\section*{How a thin dielectric moves the C--V intercept of Ni on n-GaN}

A Ni contact sits on n-type GaN with 2\,nm of Al$_2$O$_3$ in between. Its reverse-bias capacitance is plotted as $1/C^2$, and the straight line is extrapolated to zero. One thing is then changed at a time:
\begin{itemize}
\item[(a)] the layer is made 4\,nm thick;
\item[(b)] the donor density is cut to one tenth;
\item[(c)] a fixed positive sheet charge is added at the Al$_2$O$_3$/GaN interface.
\end{itemize}
In which direction, and by how much, do the intercept and the zero-bias band bending move?

\subsection*{Model and conventions}

The GaN is uniformly doped with fully ionised donors of density $N$, and its depletion region has an abrupt edge. The layer has no volume charge. The net sheet charge $\sigma$ at the Al$_2$O$_3$/GaN interface does not depend on bias. All charges and capacitances are per unit area, $q$ is the positive elementary charge, and the reverse bias $V_R$ is positive when the GaN is positive with respect to the Ni.

Let $\psi$ be the band bending in the GaN, $\psi_0$ its value at $V_R=0$, $\varepsilon_s$ the permittivity of GaN and $C_i=\varepsilon_i/d$ the layer capacitance. A depletion charge $Q=qNW$ over a width $W$ gives
\begin{equation}
\psi=\frac{qNW^2}{2\varepsilon_s}=\frac{Q^2}{2q\varepsilon_s N}.
\end{equation}
The Ni carries the charge $-(Q+\sigma)$, so the layer drops $(Q+\sigma)/C_i$. With $\Phi_0$ the work-function difference between Ni and GaN divided by $q$, the potentials add up to
\begin{equation}
\frac{Q^2}{2q\varepsilon_s N}+\frac{Q+\sigma}{C_i}=\Phi_0+V_R .
\end{equation}

\subsection*{The intercept}

Since $\sigma$ is constant, differentiation gives
\begin{equation}
\frac1C=\frac{dV_R}{dQ}=\frac{Q}{q\varepsilon_s N}+\frac1{C_i}.
\end{equation}
Squaring this and using the potential balance to eliminate $Q$ leads to
\begin{equation}
\frac1{C^2}=\frac{2}{q\varepsilon_s N}\left(V_R+V_{\rm int}\right),\qquad
V_{\rm int}=\Phi_0-\frac{\sigma}{C_i}+\frac{V_1}{4},\qquad
V_1=\frac{2q\varepsilon_s N}{C_i^2}.
\end{equation}
The slope contains the bulk doping and no layer property. The line reaches zero at $V_R=-V_{\rm int}$.

At zero bias $Q/C_i=\sqrt{V_1\psi_0}$, and the potential balance becomes
\begin{equation}
\psi_0+\sqrt{V_1\psi_0}=\Phi_0-\frac{\sigma}{C_i}.
\end{equation}
The intercept therefore exceeds the band bending by
\begin{equation}
\delta=V_{\rm int}-\psi_0=\sqrt{V_1\psi_0}+\frac{V_1}{4}.
\end{equation}
Equivalently, $V_{\rm int}=(\sqrt{\psi_0}+\sqrt{V_1}/2)^2$. Solving for $\psi_0$ gives the correction to apply to a measured intercept:
\begin{equation}
\psi_0=\left(\sqrt{V_{\rm int}}-\frac{\sqrt{V_1}}{2}\right)^2,\qquad
\delta=\sqrt{V_1V_{\rm int}}-\frac{V_1}{4}.
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{(a) Thicker layer.} Doubling $d$ halves $C_i$ and makes $V_1$ four times as large. The work-function difference stays the same, and $\sigma=0$. The sum $\psi_0+\sqrt{V_1\psi_0}$ must keep its value while $V_1$ grows, so $\psi_0$ falls. The layer drop grows, but by less than a factor of two, because the depletion charge falls with $\psi_0$. The intercept moves the other way: it rises by three quarters of the original $V_1$.

\textbf{(b) Lower doping.} Two effects compete. A smaller $N$ reduces $V_1$, which returns voltage from the layer to the GaN. It also moves the Fermi level in the neutral GaN away from the conduction band. With Boltzmann statistics and an effective density of states $N_c$, that distance divided by $q$ is
\begin{equation}
V_n=\frac{k_BT}{q}\ln\frac{N_c}{N},
\end{equation}
and $\Phi_0$ falls by as much as $V_n$ rises, which is $(k_BT/q)\ln 10$. The layer can return at most the drop it had at the start, $\Phi_0-\psi_0$. If this is smaller than $(k_BT/q)\ln 10$, then $\psi_0$ must fall. The intercept falls in any case, since both $\Phi_0$ and $V_1$ decrease. The excess $\delta$ falls too, and the slope becomes ten times as steep.

\textbf{(c) Positive sheet charge.} The charge leaves $V_1$ and the slope alone and lowers the intercept by $\sigma/C_i$, so the line shifts parallel to itself. The band bending falls by less than $\sigma/C_i$, because a smaller depletion charge also reduces its own drop across the layer. The excess $\delta$ therefore decreases.

\subsection*{Prediction by calculation}

The GaN is taken with its $c$ axis normal to the contact, with the compiled relative permittivity 10.4 along $c$ at 300\,K (Ioffe Institute). The remaining parameters are assumed: a relative permittivity of 9 for the layer, $N=$ 10¹⁷\,cm$^{-3}$, $\Phi_0=$ 0.8\,V and, at the start, $\sigma=0$. The results are those of this model contact.

The layer capacitance is 3.98\,\textmu F/cm$^2$, which gives $V_1=$ 1.86\,mV. For (b) the donor density is 10¹⁶\,cm$^{-3}$, and for (c) the added charge is $\sigma=qn_s$ with $n_s=$ 10¹²\,cm$^{-2}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Contact & Relative slope & $V_{\rm int}$ (mV) & $\psi_0$ (mV) & $\delta$ (mV)\\
\hline
Start & 1 & 800.5 & 762.4 & 38.1\\
(a) Thicker layer & 1 & 801.9 & 726.5 & 75.4\\
(b) Lower doping & 10 & 740.5 & 728.8 & 11.7\\
(c) Sheet charge & 1 & 760.3 & 723.1 & 37.1\\
\hline
\end{tabular}
\end{center}

\textbf{(a)} The intercept rises by 1.4\,mV while the band bending falls by 35.9\,mV. The excess grows by a factor of 1.98. An engineer who reads the intercept as the band bending gets the wrong sign for the change.

The plot below shows $V_{\rm int}$ and $\psi_0$ against the layer thickness, with $N=$ 10¹⁷\,cm$^{-3}$, $\Phi_0=$ 0.8\,V, $\sigma=0$ and both permittivities held fixed; the vertical lines mark the starting thickness and that of case (a). The intercept rises only slightly as the layer thickens, while the band bending falls much more, so the gap $\delta$ between the curves widens.

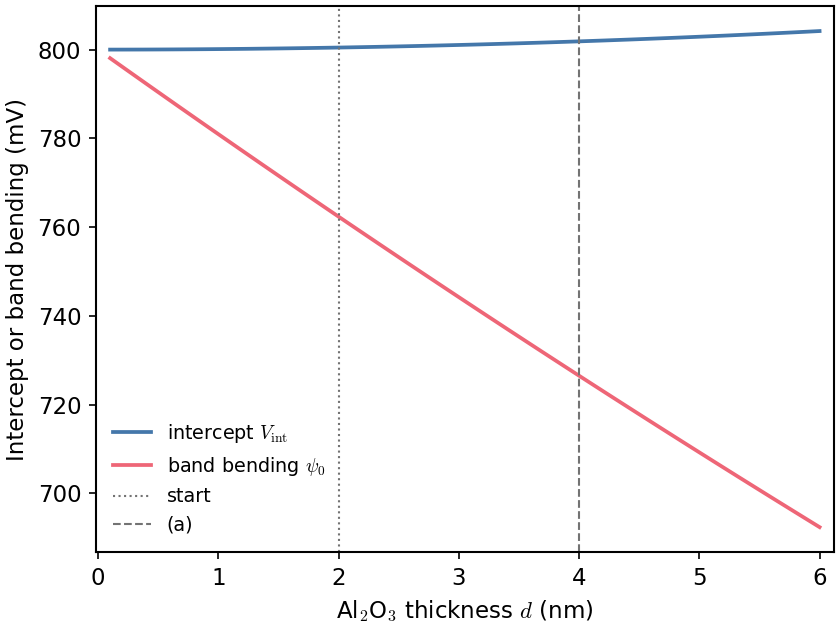

\textbf{(b)} The work-function term falls by 59.5\,mV. The layer drop at the start is 37.6\,mV, which is smaller, so the condition found above holds and $\psi_0$ falls. The fall is 33.5\,mV, against 59.9\,mV for the intercept.

\textbf{(c)} The intercept falls by $\sigma/C_i=$ 40.2\,mV and the band bending by 39.2\,mV. Here the intercept tracks the band bending to within 0.98\,mV.

\subsection*{Consequence for the barrier height}

The barrier at the GaN surface, measured from the Fermi level in the neutral GaN to the conduction-band edge at the surface and divided by $q$, is
\begin{equation}
\phi_B=\psi_0+V_n .
\end{equation}
Using $V_{\rm int}$ in place of $\psi_0$ overestimates it by $\delta$. In case (b), $V_n$ rises by more than $\psi_0$ falls, so the barrier rises by 26.0\,mV. The uncorrected estimate $V_{\rm int}+V_n$ instead falls by 0.42\,mV, because the shifts of $\Phi_0$ and $V_n$ cancel and the change in $V_1/4$ remains. Subtracting $\delta$, calculated from the slope, the intercept and $C_i$, restores the correct response of the barrier.